\appendix
\section{Self-limiting wall thickness from quantum confinement of holes}

A pore wall that dissolves by consuming holes becomes thinner, and a thinner wall requires a higher energy of the holes that enter it. The seven problems below turn this feedback into a formula for the residual wall thickness and evaluate it for a model of microporous p-type silicon. They rest on the following premises.

\begin{enumerate}
\item[(P1)] The wall is a slab of uniform thickness $d$ that fills $0<z<d$, with electrolyte on both sides. It is joined to a thick p-type substrate, its lateral extent is large compared with $d$, and $d$ is a continuous variable.
\item[(P2)] Holes are independent particles in one isotropic, parabolic valence band with effective mass $m_h>0$ and twofold spin degeneracy. They are described by an envelope function $\psi$, and their mass is the same in the wall and in the substrate.
\item[(P3)] The faces of the slab are hard walls: $\psi$ vanishes at $z=0$ and at $z=d$.
\item[(P4)] The potential energy of a hole is constant and has the same value in the wall and in the substrate.
\item[(P5)] Dissolution consumes holes, which the substrate supplies. The two faces recede at equal speed, and the hole states at each instant are those of a static slab of the current thickness.
\end{enumerate}

Electron energies $E$ increase upward, and $E_{v0}$ is the valence edge of the substrate. A hole in the electron state of energy $E$ has the energy
\begin{equation}
\varepsilon=E_{v0}-E ,
\label{eq:sign}
\end{equation}
so that a rise of the lowest hole energy is a fall of the valence edge. Planck's constant is $h=2\pi\hbar$, Boltzmann's constant is $k_B$, the temperature is $T$, and the free-electron mass is $m_0$.

\subsection*{Problem 1. The valence edge of a wall}

Find the hole states of a laterally unbounded wall of thickness $d$, and the position of its valence edge relative to that of the substrate.

\paragraph{Solution.}
By (P2) and (P4) the envelope function obeys
\begin{equation}
-\frac{\hbar^2}{2m_h}\nabla^2\psi=\varepsilon\psi .
\label{eq:schr}
\end{equation}
In the substrate the solutions are plane waves, whose energies begin at $\varepsilon=0$. In the wall the motion along $x$ and $y$ is free, so we put $\psi=e^{i(k_xx+k_yy)}\varphi(z)$ and $k^2=k_x^2+k_y^2$. Then
\begin{equation}
\varphi''+q^2\varphi=0,\qquad q^2=\frac{2m_h\varepsilon}{\hbar^2}-k^2 .
\end{equation}
For $q^2\le0$ a solution that vanishes at $z=0$ is linear or a hyperbolic sine, and it cannot vanish again at $z=d$ unless it is zero throughout. For $q^2>0$ the condition at $z=0$ selects $\sin qz$, and the condition at $z=d$ requires $qd=n\pi$. The normalised transverse functions are
\begin{equation}
\varphi_n(z)=\sqrt{\frac{2}{d}}\,\sin\frac{n\pi z}{d},\qquad n=1,2,\dots
\label{eq:modes}
\end{equation}
Each of them carries a two-dimensional subband,
\begin{equation}
\varepsilon_n(k)=n^2\Delta+\frac{\hbar^2k^2}{2m_h},
\label{eq:levels}
\end{equation}
where
\begin{equation}
\Delta(d)=\frac{\pi^2\hbar^2}{2m_hd^2}=\frac{h^2}{8m_hd^2}.
\label{eq:delta}
\end{equation}
The lowest hole state has $n=1$ and $k=0$, and its energy is $\Delta$. By Eq.~\eqref{eq:sign} the valence edge of the wall lies at
\begin{equation}
E_v(d)=E_{v0}-\frac{h^2}{8m_hd^2}.
\label{eq:edge}
\end{equation}
The edge falls as the wall thins, and halving the thickness multiplies the fall by four.

\subsection*{Problem 2. The shift as a barrier}

Let the wall occupy $x>0$ and join the substrate at $x=0$. Show that a hole arriving from the substrate with energy $\varepsilon<\Delta$ carries no current along the wall, and find how far it penetrates.

\paragraph{Solution.}
The structure is uniform along $y$, so $k_y$ is conserved. The functions \eqref{eq:modes} form a complete set on $0<z<d$, and a stationary state can be written for $x>0$ as
\begin{equation}
\psi=e^{ik_yy}\sum_{n=1}^{\infty}c_n(x)\,\varphi_n(z).
\end{equation}
Inserting this in Eq.~\eqref{eq:schr} and projecting on $\varphi_n$ gives
\begin{equation}
c_n''=\kappa_n^2c_n,\qquad
\kappa_n^2=\frac{2m_h}{\hbar^2}\left(n^2\Delta-\varepsilon\right)+k_y^2 .
\label{eq:kappa}
\end{equation}
For $\varepsilon<\Delta$ every $\kappa_n^2$ is positive. The solutions that stay bounded as $x\to\infty$ are $c_n=a_ne^{-\kappa_nx}$ with $\kappa_n>0$, where the constants $a_n$ are fixed by matching to the substrate. The probability current along the wall, integrated over the thickness, is
\begin{equation}
J=\frac{\hbar}{m_h}\sum_n\mathrm{Im}\left(c_n^*c_n'\right)
=-\frac{\hbar}{m_h}\sum_n\mathrm{Im}\left(\kappa_n|c_n|^2\right)=0 ,
\end{equation}
whatever the values of the $a_n$. The hole is therefore reflected into the substrate.

The probability density integrated over the thickness is $P(x)=\sum_n|a_n|^2e^{-2\kappa_nx}$. Since $2m_h\Delta/\hbar^2=\pi^2/d^2$, no $\kappa_n$ is smaller than $(\pi/d)\sqrt{1-\varepsilon/\Delta}$, and hence
\begin{equation}
P(x)\le P(0)\,e^{-x/\ell},\qquad
\ell=\frac{d}{2\pi\sqrt{1-\varepsilon/\Delta}} .
\label{eq:ell}
\end{equation}
For $\varepsilon>\Delta$ and $k_y=0$, on the other hand, $\kappa_1^2$ is negative and the first subband propagates. Thus $\Delta$ is the threshold energy for transport from the substrate into the wall: it is the barrier that confinement sets against the supply of holes.

\subsection*{Problem 3. The hole density in the wall}

Let the wall, far from its junction with the substrate, share the Fermi level $E_F$ of the substrate. Take $\eta=E_F-E_{v0}\gg k_BT$ and use Boltzmann statistics. Find the ratio $f$ of the mean hole density in the wall to the density $p_0$ in the substrate, and bound it for thick and for thin walls.

\paragraph{Solution.}
A state of hole energy $\varepsilon$ is occupied by a hole with probability $e^{-(\eta+\varepsilon)/k_BT}$. With the thermal wavelength $\lambda=h/\sqrt{2\pi m_hk_BT}$, each direction of free motion contributes the Gaussian integral
\begin{equation}
\int_{-\infty}^{\infty}\frac{dk_x}{2\pi}\,
\exp\left(-\frac{\hbar^2k_x^2}{2m_hk_BT}\right)=\frac{1}{\lambda}.
\end{equation}
The substrate has three such directions. The wall has two, together with the sum over the subbands \eqref{eq:levels}. Including spin, the volume density in the substrate and the number $p_s$ of holes per unit area of wall are
\begin{equation}
p_0=\frac{2}{\lambda^3}e^{-\eta/k_BT},\qquad
p_s=\frac{2}{\lambda^2}e^{-\eta/k_BT}\sum_{n=1}^{\infty}e^{-n^2u}.
\end{equation}
Here the reduced barrier $u$ and the length $L$ are defined by
\begin{equation}
u=\frac{\Delta}{k_BT}=\frac{L^2}{d^2},\qquad
L=\frac{h}{\sqrt{8m_hk_BT}}=\frac{\sqrt{\pi}}{2}\lambda ,
\label{eq:u}
\end{equation}
so that $L$ is the thickness at which the barrier equals $k_BT$. The mean density in the wall is $p_s/d$, and $\lambda/d=2\sqrt{u/\pi}$. Therefore
\begin{equation}
f(u)=\frac{p_s}{p_0d}=2\sqrt{\frac{u}{\pi}}\sum_{n=1}^{\infty}e^{-n^2u}.
\label{eq:f}
\end{equation}
The Fermi level has cancelled, so within Boltzmann statistics the ratio does not depend on the doping of the substrate.

The summand decreases with $n$. The sum from $n=1$ is thus smaller than $\int_0^\infty e^{-n^2u}\,dn=\frac12\sqrt{\pi/u}$, while the sum from $n=0$ is larger than this integral. It follows that
\begin{equation}
1-2\sqrt{u/\pi}<f(u)<1 .
\end{equation}
A wall of any finite thickness has a lower mean hole density than the substrate, and a thick wall, $u\to0$, recovers the substrate value.

For thin walls we use $n^2-1\ge3(n-1)$, which holds for every integer $n\ge1$, and bound the sum by a geometric series:
\begin{equation}
f_1(u)\le f(u)\le\frac{f_1(u)}{1-e^{-3u}},\qquad
f_1(u)=2\sqrt{\frac{u}{\pi}}\,e^{-u}.
\label{eq:f1}
\end{equation}
The function $f_1$ is the contribution of the first subband, and $f/f_1\to1$ as $u\to\infty$. Because $u=L^2/d^2$, the hole density of a wall much thinner than $L$ falls as $d^{-1}\exp(-L^2/d^2)$.

\subsection*{Problem 4. The residual thickness}

Adopt a sharp stopping rule: each face recedes at a constant speed $v_0$ while $\Delta<E_b$, and dissolution stops when $\Delta$ reaches a given barrier $E_b>0$. Find the thickness $d(t)$ of a wall that starts at $d_0$, and its final value. Find also the band gap of the final wall if the conduction band is isotropic and parabolic, with mass $m_c$, and has the same hard-wall boundaries.

\paragraph{Solution.}
By Eq.~\eqref{eq:delta}, $\Delta(d)$ rises strictly from zero to infinity as $d$ decreases from infinity to zero. The equation $\Delta(d)=E_b$ therefore has one positive root, $d_b$. Solving $h^2/(8m_hd_b^2)=E_b$ gives
\begin{equation}
\boxed{\,d_b=\frac{h}{\sqrt{8m_hE_b}}\,}
\label{eq:result}
\end{equation}
This length is half the de Broglie wavelength $h/\sqrt{2m_hE_b}$ of a hole with kinetic energy $E_b$.

A wall with $d>d_b$ has $\Delta<E_b$ and loses material from both faces, so that $\dot d=-2v_0$. For $d_0>d_b$ the thickness is
\begin{equation}
d(t)=\max\left(d_0-2v_0t,\;d_b\right),
\end{equation}
and the wall stops at the time
\begin{equation}
t_s=\frac{d_0-d_b}{2v_0}.
\label{eq:ts}
\end{equation}
A wall with $d_0\le d_b$ does not dissolve at all.

Neither $d_0$ nor $v_0$ appears in Eq.~\eqref{eq:result}. Walls that start with different thicknesses above $d_b$ stop at different times but at the same thickness, which is the sense in which the process is self-limiting. The substrate at the bottom of the pores has $\Delta=0$ and continues to dissolve under the same rule, so the pores deepen while the finished walls remain. Logarithmic differentiation gives the response of the result to small changes of its two parameters,
\begin{equation}
\frac{\delta d_b}{d_b}=-\frac12\left(\frac{\delta m_h}{m_h}+\frac{\delta E_b}{E_b}\right).
\end{equation}

The calculation of Problem 1 applies to conduction electrons with $m_c$ in place of $m_h$. Their energy is counted upward, so the conduction edge rises by $h^2/(8m_cd^2)=(m_h/m_c)\Delta$. If $E_g$ is the bulk gap, the single-particle gap of the final wall is
\begin{equation}
E_g(d_b)=E_g+E_b\left(1+\frac{m_h}{m_c}\right).
\label{eq:gap}
\end{equation}
Of this widening, the part $E_b$ lies in the valence band and acts as the barrier for holes.

\subsection*{Problem 5. A gradual stop and the meaning of the barrier}

Replace the sharp rule by a rate law in which each face recedes at the speed $v_0f(u)$, proportional to the equilibrium hole density of Problem 3. Find the time needed to thin a wall from $d_0$ to $d$, and the behaviour at long times. Show that Eq.~\eqref{eq:result} is recovered if a wall is counted as stopped once its speed has fallen to a fixed fraction $r$ of $v_0$.

\paragraph{Solution.}
The thickness obeys $\dot d=-2v_0f(u)$. From $d=Lu^{-1/2}$ we have $\dot d=-\frac12Lu^{-3/2}\dot u$, so that
\begin{equation}
\frac{dt}{du}=\frac{L}{4v_0u^{3/2}f(u)}
=\tau\,\frac{e^u}{u^2}\,\frac{f_1(u)}{f(u)},\qquad
\tau=\frac{\sqrt{\pi}\,L}{8v_0}.
\label{eq:dtdu}
\end{equation}
Let $\mathrm{Ei}$ be the exponential integral, whose derivative is $e^u/u$. The function
\begin{equation}
G(u)=\mathrm{Ei}(u)-\frac{e^u}{u}
\end{equation}
has the derivative $e^u/u^2$. With $u_0=L^2/d_0^2$, the thinning time in the one-subband form of the law, in which $f$ is replaced by $f_1$, is
\begin{equation}
t_1(u)=\tau\left[G(u)-G(u_0)\right].
\label{eq:t1}
\end{equation}
During thinning $u\ge u_0$, and Eq.~\eqref{eq:f1} confines $f_1/f$ between $1-e^{-3u_0}$ and $1$. The time $t$ with all subbands included therefore satisfies
\begin{equation}
\left(1-e^{-3u_0}\right)t_1\le t\le t_1 .
\label{eq:tbound}
\end{equation}

For the long-time behaviour, compare $t(u)$ with $\tau e^u/u^2$. Both diverge as $u\to\infty$, and the ratio of their derivatives, $(f_1/f)/(1-2/u)$, tends to one. By l'H\^opital's rule their ratio also tends to one. Hence $\ln(t/\tau)-u+2\ln u\to0$, which implies $u/\ln(t/\tau)\to1$ and
\begin{equation}
d(t)\sim\frac{L}{\sqrt{\ln(t/\tau)}}\qquad(t\to\infty).
\end{equation}
Under this law the thickness has no positive limit, but it decreases as the inverse square root of the logarithm of time. A residual thickness is then defined by a criterion on the speed.

The $n$th term of Eq.~\eqref{eq:f} has the logarithmic derivative $1/(2u)-n^2$, which is negative for $u>1/2$. In that range $f$ decreases strictly, and by Eq.~\eqref{eq:f1} it tends to zero. For each $r$ with $0<r<f(1/2)$ there is thus one $u_b>1/2$ such that
\begin{equation}
f(u_b)=r .
\label{eq:crit}
\end{equation}
Defining $E_b=u_bk_BT$, we find the thickness at which the criterion is met to be $L/\sqrt{u_b}=h/\sqrt{8m_hE_b}$, which is Eq.~\eqref{eq:result}. At a given temperature, choosing a barrier $E_b>k_BT/2$ is equivalent to choosing the fraction $r$ of the substrate's dissolution speed at which a wall is counted as stopped.

\subsection*{Problem 6. The hard wall as a limit}

Return to the sharp stopping rule, but replace (P3) by a finite step: outside the slab the potential energy of a hole is $V_0>E_b$, and its mass is still $m_h$. Find the residual thickness $d_V$ and its limit for $V_0\to\infty$.

\paragraph{Solution.}
Measure the coordinate $\zeta=z-d/2$ from the middle of the wall. The lowest state has $k=0$, and it is even and free of nodes. It is proportional to $\cos q\zeta$ inside the wall and to $e^{-\gamma|\zeta|}$ outside, with
\begin{equation}
q=\frac{\sqrt{2m_h\varepsilon}}{\hbar},\qquad
\gamma=\frac{\sqrt{2m_h(V_0-\varepsilon)}}{\hbar}.
\end{equation}
Continuity of the function and of its derivative at $\zeta=d/2$ requires
\begin{equation}
q\tan\frac{qd}{2}=\gamma,\qquad 0<\frac{qd}{2}<\frac{\pi}{2}.
\end{equation}
It follows that $\cos(qd/2)=q/\sqrt{q^2+\gamma^2}=\sqrt{\varepsilon/V_0}$, or
\begin{equation}
d=\frac{2\hbar}{\sqrt{2m_h\varepsilon}}\arccos\sqrt{\frac{\varepsilon}{V_0}} .
\end{equation}
Both factors decrease with $\varepsilon$ on $0<\varepsilon<V_0$, so the barrier again rises steadily as the wall thins. Setting $\varepsilon=E_b$ and using $\hbar/\sqrt{2m_hE_b}=d_b/\pi$ gives
\begin{equation}
d_V=\frac{2d_b}{\pi}\arccos\sqrt{\frac{E_b}{V_0}}
=d_b\left(1-\frac{2}{\pi}\arcsin\sqrt{\frac{E_b}{V_0}}\right).
\label{eq:dV}
\end{equation}
Thus $d_V<d_b$ for every finite step, and $d_V\to d_b$ as $V_0\to\infty$. To first order in $\sqrt{E_b/V_0}$ the difference is
\begin{equation}
d_b-d_V\simeq\frac{2\hbar}{\sqrt{2m_hV_0}} .
\end{equation}
To this order each face contributes one decay length $1/\gamma$ of the envelope function. The hard-wall result is the upper bound of the residual thickness in this family of models.

\subsection*{Problem 7. Microporous p-type silicon}

Microporous p-Si is etched at $T=300$~K, and dissolution stops at a barrier $E_b=0.1$~eV. Describe the valence band by an assumed mass $m_h=0.5\,m_0$. The results below rest on this and on the other assumed parameters, and they are results of the model.

\begin{enumerate}
\item[(a)] Find the residual wall thickness, and repeat the calculation for the assumed masses $0.2\,m_0$ and $1\,m_0$.
\item[(b)] Find the barrier and the relative hole density as the wall thins, and the penetration length into the final wall of a hole with energy $k_BT$.
\item[(c)] For a wall with $d_0=5$~nm and an assumed speed $v_0=1$~nm/s, compare the sharp and the gradual stop.
\item[(d)] Find the residual thickness for an assumed finite step $V_0=3$~eV.
\item[(e)] Find the gap of the final hard-wall slab for an assumed conduction mass $m_c=0.9\,m_0$. The bulk gap of silicon at this temperature is $E_g=1.12$~eV (compiled value, Wing 2021).
\end{enumerate}

\paragraph{Solution.}
(a) The constant in Eq.~\eqref{eq:delta} is $h^2/(8m_0)=0.3760$~eV\,nm$^2$. Equation~\eqref{eq:result} then gives
\begin{equation}
d_b=\left(\frac{ 0.3760 }{ 0.5\times 0.1 }\right)^{1/2}\mathrm{nm}
=2.74\ \mathrm{nm}.
\end{equation}
The mass $0.2\,m_0$ gives 4.34~nm, and the mass $1\,m_0$ gives 1.94~nm. A lighter hole reaches the same barrier in a thicker wall.

(b) The thermal energy is $k_BT=25.9$~meV, and Eq.~\eqref{eq:u} gives $L=5.39$~nm. Equations~\eqref{eq:delta} and \eqref{eq:f} yield the following values, of which the fourth row belongs to $d_b$.

\begin{center}
\begin{tabular}{cccc}
\hline
$d$ (nm) & $\Delta$ (meV) & $u$ & $f$ (\%) \\
\hline
10 & 7.52 & 0.291 & 69.6 \\
5 & 30.1 & 1.16 & 39.2 \\
3 & 83.6 & 3.23 & 8.01 \\
2.74 & 100 & 3.87 & 4.64 \\
2 & 188 & 7.27 & 0.211 \\
\hline
\end{tabular}
\end{center}

At the residual thickness the barrier is $3.87\,k_BT$, and the wall holds 4.64\% of the hole density of the substrate. A hole with $\varepsilon=k_BT$ lies below this barrier. By Eq.~\eqref{eq:ell} its probability density decays along the wall within a length $\ell=0.507$~nm, which is less than the wall thickness.

(c) Under the sharp rule, Eq.~\eqref{eq:ts} gives $t_s=1.13$~s. Under the gradual law the time scale is $\tau=1.19$~s, and Eq.~\eqref{eq:t1} gives $t_1=7.12$~s for reaching $d_b$. By Eq.~\eqref{eq:tbound} the time with all subbands lies between 6.90~s and this value; numerical integration of the rate law gives 7.09~s.

If etching continues, the one-subband law \eqref{eq:t1} gives a thickness of 1.93~nm after 10 times $t_1$ and of 1.63~nm after 100 times $t_1$. In terms of Eq.~\eqref{eq:crit}, the given barrier corresponds to counting the wall as stopped at $r=0.0464$. The stricter criterion $r=0.01$ corresponds to a barrier of 0.144~eV and a thickness of 2.28~nm.

Time runs along a logarithmic axis in the figure, which shows the wall thickness under the sharp rule and under the one-subband law \eqref{eq:t1} for $d_0=5$~nm, $v_0=1$~nm/s, $m_h=0.5\,m_0$ and $T=300$~K. Under the sharp rule the wall reaches $d_b=2.74$~nm at $t_s$ and stays there. Under the gradual law it passes $d_b$ only at $t_1$ and continues to thin, but each further decade of time removes less than the one before.

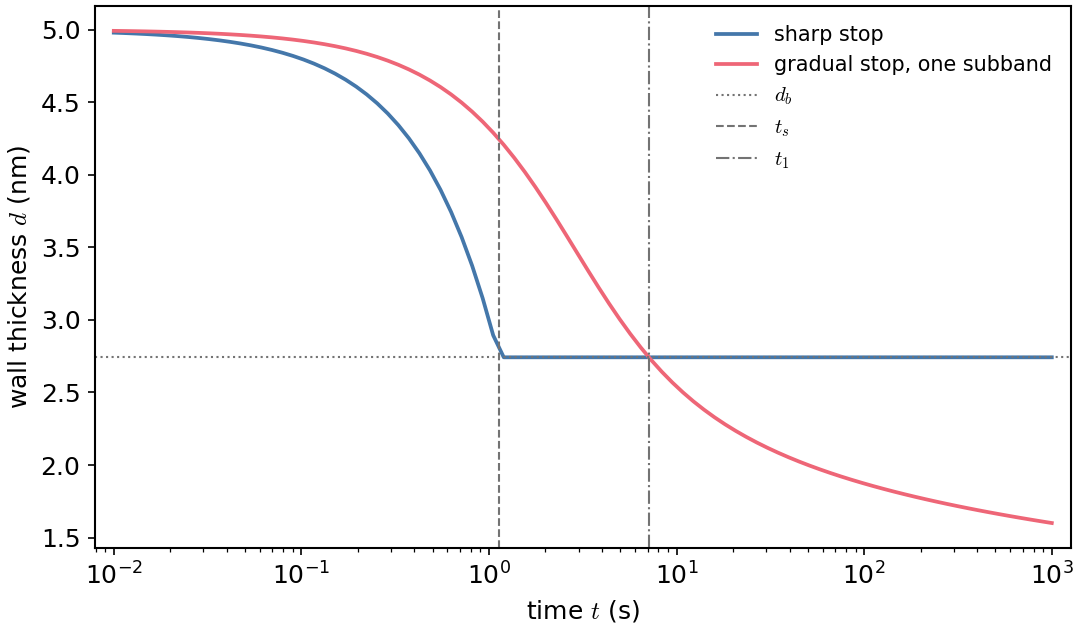

(d) Equation~\eqref{eq:dV} gives $d_V=2.42$~nm, which is 12\% below the hard-wall value.

(e) In the hard-wall slab with the sharp stopping rule, the conduction edge rises by $(m_h/m_c)E_b=0.0556$~eV while the valence edge falls by 0.1~eV. By Eq.~\eqref{eq:gap}, the model of microporous p-Si is left with walls that have a gap of 1.28~eV at the self-limiting thickness $d_b=2.74$~nm.